Pressure-drop oscillations in an evaporator fed through an elastic hose

PROBLEM

A pump delivers a constant mass flow ṁ₀ of liquid coolant into an elastic hose. From the hose the liquid passes through a rigid feed line with a valve, and then through a horizontal rectangular channel that takes up the heat of a chip. The channel discharges into a vessel at constant pressure p_out. A model coolant with assumed round properties stands in for FC-72, so all results are those of the model.

Operating conditions
• Supply flow: ṁ₀ = 5 g/s
• Heat input: Q = 200 W
• Inlet subcooling (saturation temperature minus inlet temperature): ΔT = 20 K

Model coolant (all values assumed)
• Liquid density: ρₗ = 1600 kg/m³
• Vapour density: ρᵥ = 13 kg/m³
• Specific heat of the liquid: cₚ = 1100 J/(kg K)
• Latent heat: hₗᵥ = 90 kJ/kg

Channel and feed line
• Channel: length L = 50 mm, width w = 20 mm, height H = 0.5 mm
• Darcy friction factor of the channel (assumed): λ = 0.05
• Feed line: length L_f = 1 m, inner diameter d_f = 4 mm
• Loss coefficient of the feed line with the valve open (assumed): K₀ = 5

Hose
• Length ℓ = 1 m, inner diameter d = 10 mm, wall thickness e = 0.5 mm
• Young's modulus (assumed): E = 5 MPa
• Poisson's ratio (assumed): ν = 0.5

Tasks
(a) Find the steady pressure drop Δp from hose to vessel as a function of the channel flow ṁ, and its slope S = dΔp/dṁ at the supply flow.
(b) Find the compliance C of the hose and the inertance I of the flow path.
(c) Derive the stability criterion for small disturbances and the frequency at the threshold.
(d) Decide whether the operating point is stable, and find the range of unstable supply flows. Classify the steady states at 4, 8 and 10 g/s as well.
(e) Find the valve loss that stabilises the operating point, and the loss that stabilises the whole boiling range. Evaluate the setting K₀ = 30.

PREMISES

1. The supply flow, the outlet pressure, the inlet temperature and the heat input are constant. The heat enters the fluid uniformly along the channel.

2. The coolant properties and the saturation temperature are constant. The energy balance counts enthalpy and heat, and omits kinetic energy and pressure work.

3. The flow is one-dimensional. Liquid and vapour move at the same speed and are in thermal equilibrium, and the same λ holds along the whole channel.

4. The feed line and channel store no mass. At each instant ṁ is the same at every cross-section, and the vapour distribution is the steady one for that ṁ.

5. The steady pressure difference between hose and channel inlet, including valve and changes of area, is K₀ṁ²/(2ρₗA²), where A is the channel cross-section.

6. The hose is full of liquid at a uniform pressure p and has diameter d at p = p_out. Its wall is thin, massless and linearly elastic, its length is held fixed, and its strain is kept to first order.

SOLUTION

(a) The steady pressure drop

The channel has the cross-section A = wH = 10 mm² and the hydraulic diameter D = 2wH/(w + H) = 0.976 mm. Its friction coefficient is K = λL/D = 2.56.

Heating the inlet liquid to saturation takes the enthalpy hₛ = cₚΔT = 22 kJ/kg. The coolant therefore boils in the channel when the flow is below

ṁ_b = Q/hₛ = 200 W / (22 kJ/kg) = 9.09 g/s.

Define the reduced flow u = ṁ/ṁ_b and the ratio J = hₛ/hₗᵥ = 0.244. Let y be the distance from the inlet divided by L. Up to the position y, each unit mass has received the heat Qy/ṁ = hₛy/u. Saturation is reached at y = u, and beyond that point the vapour mass fraction is

x = J(y − u)/u.

The outlet value J(1 − u)/u lies between 0 and 1 for J/(1 + J) < u < 1. This interval is called the boiling range below, and it runs from 1.79 to 9.09 g/s.

The specific volume is 1/ρₗ for y < u. For y > u it is

v = (1 − x)/ρₗ + x/ρᵥ = (1/ρₗ)[1 + N(y − u)/u],

where N = J(ρₗ/ρᵥ − 1) = 29.8. Setting y = 1 gives the outlet value, and integrating over y from 0 to 1 gives the mean:

v_out = (1/ρₗ)[1 + N(1 − u)/u],
v_mean = (1/ρₗ)[1 + N(1 − u)²/(2u)].

Three pressure differences add up to Δp. The feed line takes K₀ṁ²/(2ρₗA²). Wall friction has the local gradient λṁ²v/(2DA²) and so takes Kṁ²v_mean/(2A²). The increase of momentum flux from inlet to outlet takes (ṁ/A)²(v_out − 1/ρₗ). With the pressure scale P = ṁ_b²/(2ρₗA²) = 258 Pa, their sum in the boiling range is

Δp = P[(K₀ + K)u² + (KN/2)u(1 − u)² + 2Nu(1 − u)].   (1)

Differentiation with respect to ṁ = ṁ_b u gives

S = (P/ṁ_b)[2(K₀ + K)u + (KN/2)(1 − u)(1 − 3u) + 2N(1 − 2u)].   (2)

The first term in the bracket is positive. The other two are due to the vapour, whose amount falls as the flow rises: the second is negative for 1/3 < u < 1 and the third for u > 1/2. For u > 1 the channel carries liquid throughout, the terms containing N are absent, and S is positive.

At the supply flow, u₀ = ṁ₀/ṁ_b = 0.550 and the outlet vapour fraction is 0.200. Equation (1) gives Δp = 5.51 kPa. The three terms in the bracket of (2) are 8.32, −11.2 and −5.97, so

S = (2.84 × 10⁴ Pa s/kg) × (−8.83) = −2.51 × 10⁵ Pa s/kg.

At this point a larger flow needs a smaller driving pressure.

(b) Compliance and inertance

The compliance is C = dM/dp, where M is the mass of liquid in the hose. A force balance on half of the hose wall gives the hoop stress σ = (p − p_out)d/(2e), counted from the state at p_out. With no axial strain, Hooke's law requires the axial stress νσ, and the hoop strain becomes

ε = (σ − ν²σ)/E = (1 − ν²)(p − p_out)d/(2Ee).

The unstrained volume is V = πd²ℓ/4 = 78.5 cm³. The cross-section grows by the factor 1 + 2ε to first order, so M = ρₗV(1 + 2ε) and

C = ρₗV(1 − ν²)d/(Ee)   (3)
  = 0.126 kg × 3.00 × 10⁻⁶ Pa⁻¹ = 3.77 × 10⁻⁷ kg/Pa.

In a duct of constant cross-section the momentum per unit length is density × speed × area, which equals ṁ whatever the density. The fluid in the channel thus has the momentum Lṁ, and changing it takes the pressure difference (L/A)dṁ/dt in addition to the steady one. The same holds for the feed line, with cross-section A_f = πd_f²/4 = 12.6 mm². The two ducts carry the same flow, so their pressure differences add, and the coefficient of dṁ/dt is the inertance

I = L_f/A_f + L/A   (4)
  = 7.96 × 10⁴ m⁻¹ + 5000 m⁻¹ = 8.46 × 10⁴ m⁻¹.

Since 1 kg/Pa = 1 m s² and 1 Pa s/kg = 1 m⁻¹ s⁻¹, the product IC has the unit s² and the product SC has the unit s.

(c) Small disturbances

The mass balance of the hose and the momentum balance of the flow path are

C dp/dt = ṁ₀ − ṁ,
I dṁ/dt = p − p_out − Δp(ṁ).   (5)

Setting both derivatives to zero gives one steady state for each supply flow: ṁ = ṁ₀ and p = p_out + Δp(ṁ₀). Let δṁ and δp be the departures of the channel flow and the hose pressure from this state. To first order Δp(ṁ₀ + δṁ) = Δp(ṁ₀) + S δṁ, and (5) becomes

C d(δp)/dt = −δṁ,
I d(δṁ)/dt = δp − S δṁ.   (6)

Take both disturbances proportional to exp(st). The first equation gives δṁ = −Cs δp, and the second gives δp = (Is + S)δṁ. A nonzero disturbance satisfies both when

IC s² + SC s + 1 = 0.   (7)

Define ω₀ = 1/√(IC), the impedance Z = √(I/C) and the damping ratio ζ = S/(2Z). The roots of (7) are

s = ω₀[−ζ ± √(ζ² − 1)].   (8)

Their product is 1/(IC), which is positive, and their sum is −S/I. Two real roots therefore share the sign of −S, and two complex roots share the real part −S/(2I). In either case the steady state is stable for S > 0 and unstable for S < 0. Equation (8) separates four kinds of response:

• ζ ≥ 1: decay without oscillation
• 0 < ζ < 1: decaying oscillation
• −1 < ζ < 0: growing oscillation
• ζ ≤ −1: growth without oscillation

At the threshold S = 0 the roots are ±iω₀, and the disturbance oscillates with constant amplitude at the frequency

f₀ = 1/(2π√(IC)).   (9)

There δṁ = −i δp/Z, so the channel flow lags the hose pressure by a quarter period, and Z is the ratio of the pressure amplitude to the flow amplitude.

The source of the growth follows from the energy of the disturbance, W = (I δṁ² + C δp²)/(2ρₗ). When W is differentiated and (6) is inserted, the two terms in δp δṁ cancel and leave

dW/dt = −S δṁ²/ρₗ.

The hose and the moving fluid exchange energy without changing W. A positive slope removes energy from the disturbance, and a negative slope supplies it.

With the values from (3) and (4),

IC = 0.0319 s²,
ω₀ = 5.60 rad/s,
f₀ = 0.891 Hz,
Z = 4.74 × 10⁵ Pa s/kg.

(d) The operating point and the unstable range

At the supply flow the damping ratio is

ζ = (−2.51 × 10⁵ Pa s/kg)/(2 × 4.74 × 10⁵ Pa s/kg) = −0.265.

This lies between −1 and 0, so the operating point is unstable and a small disturbance grows as an oscillation. Writing s = γ ± iω gives

γ = −S/(2I) = 1.48 s⁻¹,
ω = ω₀√(1 − ζ²) = 5.40 rad/s.

The period is T = 2π/ω = 1.16 s. In each period the amplitude of the solution of (6) is multiplied by exp(γT) = 5.62.

The threshold flow follows from setting the bracket in (2) to zero. Ordered by powers of u, this condition is au² − bu + c = 0, with

a = (3/2)KN = 114.7,
b = 2KN + 4N − 2(K₀ + K) = 257.2,
c = KN/2 + 2N = 97.92.

The roots [b ∓ √(b² − 4ac)]/(2a) are u₁ = 0.486 and u₂ = 1.76. The first lies in the boiling range and the second lies above it. Since a is positive, the slope is negative from u₁ up to the end of the boiling range at u = 1. The unstable supply flows are therefore

4.42 g/s < ṁ₀ < 9.09 g/s.

At the lower end Δp has a smooth maximum, and small disturbances oscillate at f₀. At the upper end Δp has a corner: the slope jumps from 2(K₀ + K − N)P/ṁ_b = −1.27 × 10⁶ Pa s/kg to 2(K₀ + K)P/ṁ_b = 4.30 × 10⁵ Pa s/kg. The linearisation (6) needs a single slope, so it applies on either side of this corner, with u = 1 itself excluded.

The three further supply flows give:

• 4 g/s, boiling: S = 1.98 × 10⁵ Pa s/kg and ζ = 0.209. The state is stable, and an oscillation decays at the rate 1.17 s⁻¹.

• 8 g/s, boiling: S = −1.12 × 10⁶ Pa s/kg and ζ = −1.19. The state is unstable with two real roots, and the faster mode grows at the rate 10.2 s⁻¹.

• 10 g/s, liquid throughout: S = 4.73 × 10⁵ Pa s/kg and ζ = 0.499. The state is stable, and an oscillation decays at the rate 2.79 s⁻¹.

(e) Stabilising with the valve

Closing the valve raises K₀ and leaves I and C unchanged. Dividing the bracket in (2) by 2u turns the condition S > 0 into

K₀ > F(u) − K, with F(u) = N[K + 2 − (3/4)Ku − (K + 4)/(4u)].   (10)

At u₀ this requires K₀ > 13.0.

To stabilise the whole boiling range, (10) must hold at the maximum of F. The derivative F′(u) = N[−(3/4)K + (K + 4)/(4u²)] vanishes at

u* = √[(1/3)(K + 4)/K] = 0.924.

This point lies in the boiling range, and it is the maximum because F″ is negative for all positive u. Inserting u* in (10) gives

K₀ > N[K + 2 − (1/2)√(3(K + 4)K)] − K = 27.6.

The setting K₀ = 30 meets this condition. At the supply flow it gives S = 5.30 × 10⁵ Pa s/kg and ζ = 0.560, so a disturbance now oscillates and decays at the rate 3.14 s⁻¹. By (1), raising K₀ by 25 adds 25 × Pu₀² = 1.95 kPa to the steady pressure drop of 5.51 kPa. Multiplied by the volume flow ṁ₀/ρₗ, this is an added hydraulic power of 6.10 mW.

The falling, unstable branch of the steady pressure drop shrinks and then disappears as the valve closes, as the plot of Δp against u shows for three settings at Q = 200 W and ΔT = 20 K. With the valve open (K₀ = 5), Δp falls from its maximum at u₁ = 0.486 to the corner at u = 1, and the supply flow u₀ = 0.550 lies on this branch. At K₀ = 13.0 the maximum has moved to u₀, and at K₀ = 30 the curve rises over the whole boiling range.

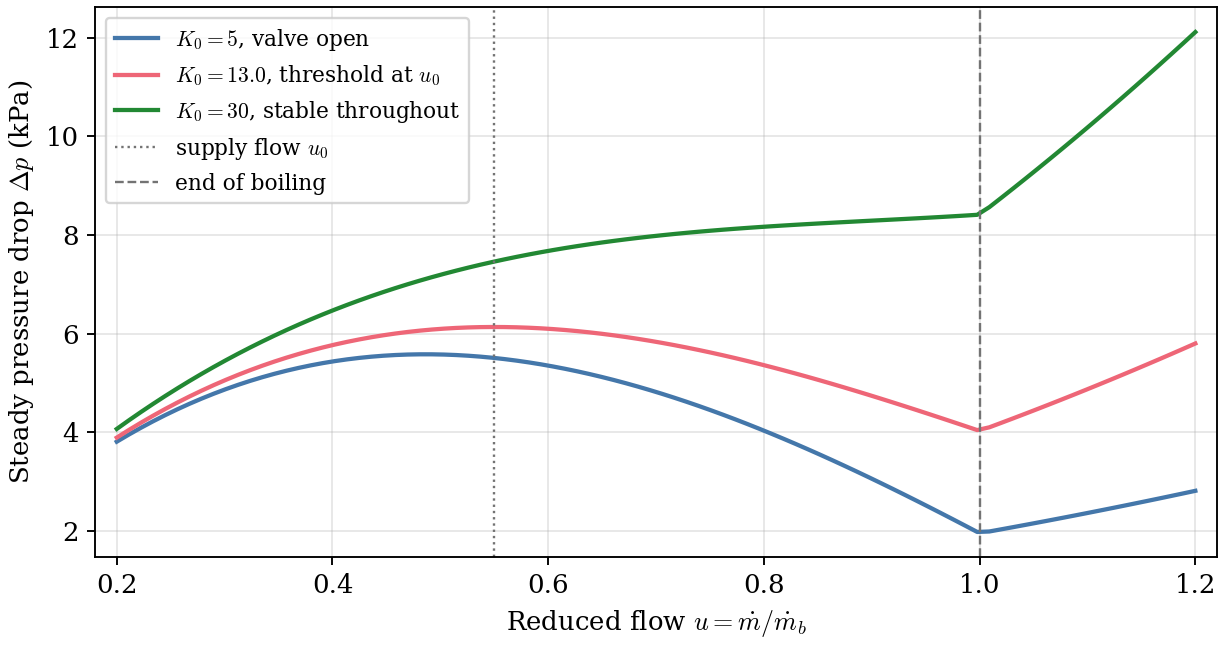

The valve has to sit between the hose and the channel. A loss between the pump and the hose does not enter (5), because the pump holds ṁ₀ constant against it.

A stiffer hose does not stabilise this model either, because the sign of S does not depend on C. With the valve open, a fourfold modulus divides C by 4, doubles the threshold frequency to 1.78 Hz and halves ζ. The roots at the operating point remain complex, and the growth rate −S/(2I) remains 1.48 s⁻¹.